An electron bound to a nucleus can emit a photon and take it back. This shifts its energy very slightly, and the shift is usually calculated as a sum of pieces. In the piece $F_0$, the electron does not feel the nucleus between emission and return. In $F_1$ it feels it once, and in $F_{2+}$ twice or more. The complete shift is $F=F_0+F_1+F_{2+}$. The figure shows the sizes of these numbers, without their signs, for a single electron in the lowest state, 1S, around a fixed, point-like nucleus of charge $Z$.

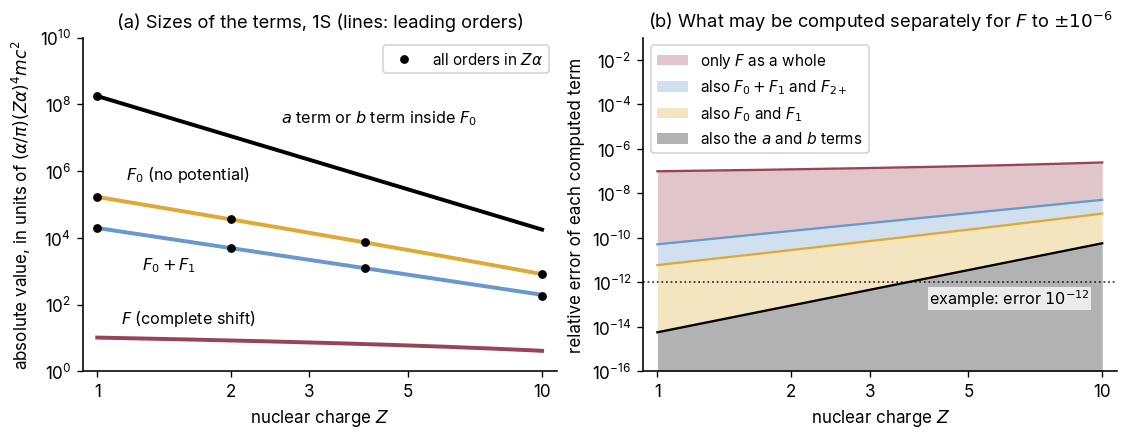

**Step 1: large pieces, small sum.** Begin at the left edge of panel (a), at $Z=1$, which is hydrogen. The yellow line, $F_0$, stands near $2\times10^5$, while the dark red line, the complete shift, stands near 10. The pieces must therefore cancel almost entirely. Adding $F_1$, which has the opposite sign, takes us down from yellow to blue. Adding $F_{2+}$ takes us the rest of the way, to dark red.

Cancellation removes the large values, but it does not remove their errors. The lines are simple formulas for small $Z$, and the black dots come from fuller calculations. At $Z=1$ the yellow line and its dot differ by 27 units, far too little to see at that height. Now compare 27 with the height of the dark red line. An error invisible in the piece would be larger than the whole answer.

**Step 2: why light atoms are the hard ones.** $F_0$ is itself a sum of two terms, called $a$ and $b$, nearly equal in size and opposite in sign. The black line gives the size of either. From $Z=1$ to $Z=10$ it falls by four powers of ten, so it varies as $1/Z^4$.

The unit on the vertical axis, $(\alpha/\pi)(Z\alpha)^4mc^2$, contains the electron's mass $m$, the speed of light $c$ and the constant $\alpha\approx1/137$. It grows as $Z^4$. Multiply the two, and $Z$ drops out: as an energy, the $a$ term is practically the same in all these atoms. It belongs to an almost free electron, and hardly notices the nucleus. The dark red line, in contrast, falls only by a factor of about 2.5, so the energy shift itself grows about 4000-fold from $Z=1$ to $Z=10$. In a light atom, we are looking for a much smaller difference between terms that have not become smaller.

**Step 3: from size to required accuracy.** Suppose that $F$ is wanted to within $\pm10^{-6}$. An error in one piece passes unchanged into the sum, so that piece may be wrong by at most $10^{-6}$ too. Its permitted *relative* error is

$$\text{relative error}=\frac{10^{-6}}{\text{size of the piece}}.$$

For $F_0$ in hydrogen this is $10^{-6}/(2\times10^5)=5\times10^{-12}$. Panel (b) does this division for every line of panel (a), which turns the picture upside down: the largest terms now have the lowest borders. (If several pieces are wrong in the same direction, the demand is somewhat stricter.)

**Step 4: choosing what to compute.** Let a computer program deliver every term with a relative error of $10^{-12}$, and follow the dotted line from left to right. At $Z=1$ it runs through the yellow region: $F_0$ and $F_1$ may be computed separately, but $a$ and $b$ may not. Further right it enters the grey region, where even $a$ and $b$ may be computed one by one. Read off the first whole-number charge for which this is allowed.

For the atoms to the left of that point, a better program is one remedy. Algebra is another. The splitting into pieces is our own bookkeeping; a different description of the electromagnetic field would give pieces of other sizes and the same $F$. So we may cancel the large parts of $a$ and $b$ on paper, before any number is computed, and give the computer only what remains, which is about as large as $F_0$. The demand then moves from the black border up to about the yellow one. Count the powers of ten between these two borders at $Z=1$: that is how many digits the pencil has saved.